APPENDIX: WORKED PROBLEM
Wrinkling of a gold film on a silicone elastomer

STATEMENT

A gold film of thickness h = 50 nm is bonded to a silicone elastomer of depth H = 1 mm. The film is flat and free of stress at the start. The elastomer is then shortened along x by a compressive strain ε, while its length along y is held fixed. The film shares these in-plane strains.

Film data. The film is modelled as a single crystal with its (111) plane parallel to the surface and with the elastic constants of bulk gold at room temperature (compiled values, Blaschke):

  C₁₁ = 192.44 GPa, C₁₂ = 162.98 GPa, C₄₄ = 42 GPa.

Substrate data. The elastomer is modelled as an isotropic, incompressible, linear elastic solid with an assumed Young's modulus E_s = 2 MPa. The wavelengths and strains found below are therefore those of this model.

Find
(a) the plane-strain moduli of film and substrate;
(b) the strain at which the flat film becomes unstable, and the wavelength of the wrinkles at that point;
(c) the compressive stress in the film at that point;
(d) the range of wavelengths that can grow from the flat state at ε = 0.1 %;
(e) the changes in wavelength and critical strain if the film is 100 nm thick.

CONVENTIONS AND PREMISES

The z axis points out of the substrate, which fills z < 0. The strain ε and the film stress σ are positive in compression. The upward deflection of the film is w(x), and angle brackets ⟨ ⟩ denote the mean over one wavelength λ = 2π/k.

The film is treated as a thin plate, kh ≪ 1, and the substrate as a half-space, kH ≫ 1. The surface of the substrate takes the displacement of the film's mid-plane. The effect of the substrate's own uniform compression on its response to wrinkles is left out. Printed values are rounded, while the calculation carries unrounded ones.

SOLUTION

(a) Plane-strain moduli

Film. The compliances of a cubic crystal follow from its stiffnesses:

  s₁₁ = (C₁₁ + C₁₂)/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)]
  s₁₂ = −C₁₂/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)]
  s₄₄ = 1/C₄₄.

With J = s₁₁ − s₁₂ − s₄₄/2, a unit tensile stress along a unit vector a gives the strains

  along a: s_a = s₁₂ + s₄₄/2 + J Σ aᵢ⁴
  along b, perpendicular to a: s_b = s₁₂ + J Σ aᵢ²bᵢ²,

where the components refer to the cube axes.

Let a and b both lie in the (111) plane. Then Σ aᵢ = 0 and Σ aᵢ² = 1, which together give Σ aᵢ⁴ = 1/2, and likewise Σ bᵢ⁴ = 1/2. Since a, b and the plane normal form an orthonormal set, aᵢ² + bᵢ² = 2/3 for each i. Squaring this and summing over i gives 4/3 = 1 + 2 Σ aᵢ²bᵢ², so Σ aᵢ²bᵢ² = 1/6. Hence

  s_a = s₁₂ + s₄₄/2 + J/2 = 0.0123 GPa⁻¹
  s_b = s₁₂ + J/6 = −0.00700 GPa⁻¹.

Neither value depends on the direction of a within the plane. The in-plane response is therefore isotropic, and the crystal's rotation about the film normal does not matter.

The faces of a thin film carry no stress at leading order. With the strain along y equal to zero, s_b σ_x + s_a σ_y = 0, so σ_y = ν_f σ_x with ν_f = −s_b/s_a = 0.571. Inserting this in the strain along x gives σ_x = E_f′ ε, with

  E_f′ = s_a/(s_a² − s_b²) = 121 GPa.

This equals E_f/(1 − ν_f²) with E_f = 1/s_a.

Substrate. Incompressibility means a Poisson ratio of 1/2, so

  E_s′ = E_s/(1 − 1/4) = (4/3) × 2 MPa = 2.67 MPa.

The shear modulus is μ = E_s/3, and therefore E_s′ = 4μ.

(b) Critical strain and wavelength

Step 1: response of the substrate. Let the surface be displaced by w = A cos kx. The displacement field

  u_z = A(1 − kz) e^(kz) cos kx
  u_x = A kz e^(kz) sin kx

decays with depth and has zero divergence. With the pressure p = −2μkA e^(kz) cos kx it satisfies the equilibrium condition μ∇²u = ∇p. At z = 0 it gives u_x = 0 and u_z = w, as the bonded film requires. The tractions there are

  σ_xz = μ(∂u_x/∂z + ∂u_z/∂x) = 0
  σ_zz = −p + 2μ ∂u_z/∂z = 2μk w = (E_s′k/2) w.

The substrate thus acts on the deflection like a spring whose stiffness per area, E_s′k/2, grows with k. It exerts no shear traction on the film at first order in A. The elastic energy stored per area is half the product of traction and displacement:

  U_s = ½⟨σ_zz w⟩ = E_s′kA²/8.

Step 2: energy of the film. At a distance ζ from the mid-plane, bending adds the strain −ζw″. The bending energy per area is ½D⟨w″²⟩, where

  D = E_f′ ∫ ζ² dζ = E_f′h³/12, with ζ running from −h/2 to h/2.

Since ⟨w″²⟩ = k⁴A²/2, this energy is

  U_b = E_f′h³k⁴A²/48.

Deflection also relieves compression. The ends are held, so the mean compressive strain of the mid-plane falls from ε to ε − ½⟨w′²⟩. To second order in A, the membrane energy changes by

  U_m = −E_f′hε × ½⟨w′²⟩ = −E_f′hεk²A²/4.

Step 3: stability. The held ends do no work, so the energy change per area is the sum

  ΔU = (A²/4) [E_f′h³k⁴/12 + E_s′k/2 − E_f′hεk²].

The flat state is unstable against the wavenumber k when the bracket is negative. Division by E_f′hk² gives the threshold strain for each k. With q = kh,

  ε(q) = q²/12 + E_s′/(2E_f′q).

The first term is the cost of bending, which penalises short waves. The second is the cost of deforming the substrate, which penalises long waves.

Step 4: lowest threshold. Setting the derivative to zero,

  dε/dq = q/6 − E_s′/(2E_f′q²) = 0, so q_c³ = 3E_s′/E_f′.

The second derivative, 1/6 + E_s′/(E_f′q³), is positive for every q > 0, so this is the minimum. Substituting E_s′/E_f′ = q_c³/3 back into ε(q) gives ε_c = q_c²/12 + q_c²/6 = q_c²/4. Therefore

  λ_c = 2πh [E_f′/(3E_s′)]^(1/3)
  ε_c = (1/4) [3E_s′/E_f′]^(2/3).

Step 5: direction of the waves. Consider a wavevector at an angle φ to x. Bending and substrate energies are unchanged, because both solids respond isotropically in the plane. The compressive stress along the wavevector is σ_x(cos²φ + ν_f sin²φ). Since ν_f < 1, this is largest at φ = 0. The first waves to become unstable thus have their crests parallel to y, as assumed above.

Step 6: numbers. The modulus ratio is

  E_f′/(3E_s′) = 121 GPa/(3 × 2.67 MPa) = 1.51 × 10⁴,

and its cube root is 24.7. Hence

  λ_c = 2π × 50 nm × 24.7 = 7.77 µm
  ε_c = 1/(4 × 24.7²) = 0.0408 %.

At this wavelength kh = 0.0404, below 1/10, and kH = 808. Both values agree with the premises of a thin plate on a deep substrate.

(c) Film stress at the threshold

The film is still flat when it reaches ε_c, so

  σ_c = E_f′ε_c = 121 GPa × 0.0408 % = 49.5 MPa.

(d) Unstable wavelengths at ε = 0.1 %

This strain exceeds ε_c by the factor 2.45, so a band of wavelengths is unstable. Let r = λ/λ_c, so that q = q_c/r. The threshold from Step 3 becomes

  ε(r) = (ε_c/3)(r⁻² + 2r).

Setting ε(r) equal to the applied strain gives

  r⁻² + 2r = 3ε/ε_c = 7.34.

The left side is convex for r > 0 and has its minimum, 3, at r = 1. There is therefore one root on each side of r = 1:

  r₁ = 0.390, λ₁ = r₁λ_c = 3.03 µm
  r₂ = 3.63, λ₂ = r₂λ_c = 28.2 µm.

Every wavelength between λ₁ and λ₂ lowers the energy of the flat film. Outside this interval a small sinusoidal deflection raises it.

The total threshold strain has a single minimum, at λ_c = 7.77 µm, and lies below the applied strain of 0.1 % only between λ₁ and λ₂. It is plotted against wavelength for h = 50 nm and E_s = 2 MPa, together with its two terms from Step 3. The bending term dominates at the short-wave end of the band and the substrate term at the long-wave end.

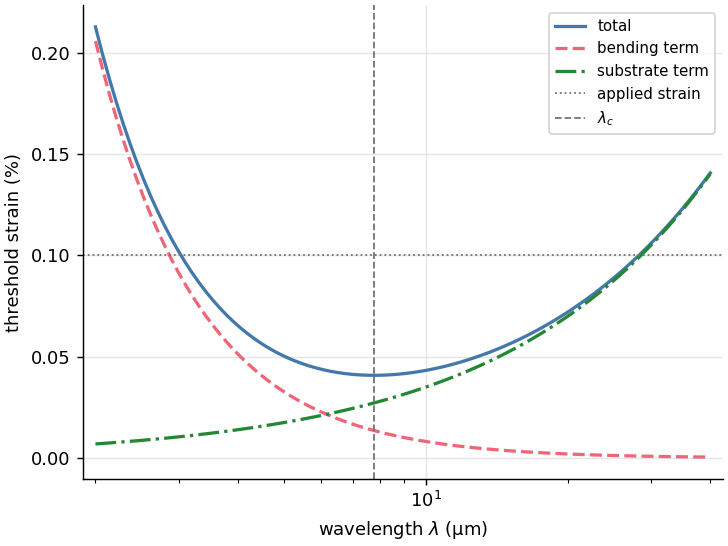

(e) Film of 100 nm

The formula for ε_c contains no thickness, so the critical strain remains 0.0408 %. The wavelength is proportional to h and becomes

  λ_c = 7.77 µm × (100 nm/50 nm) = 15.5 µm.

RESULTS

  Quantity | Value
  Plane-strain modulus of the film, E_f′ | 121 GPa
  Plane-strain modulus of the substrate, E_s′ | 2.67 MPa
  Critical strain, ε_c | 0.0408 %
  Wavelength at the threshold, λ_c, for h = 50 nm | 7.77 µm
  Film stress at the threshold, σ_c | 49.5 MPa
  Unstable band at ε = 0.1 % | 3.03 µm to 28.2 µm
  Wavelength at the threshold for h = 100 nm | 15.5 µm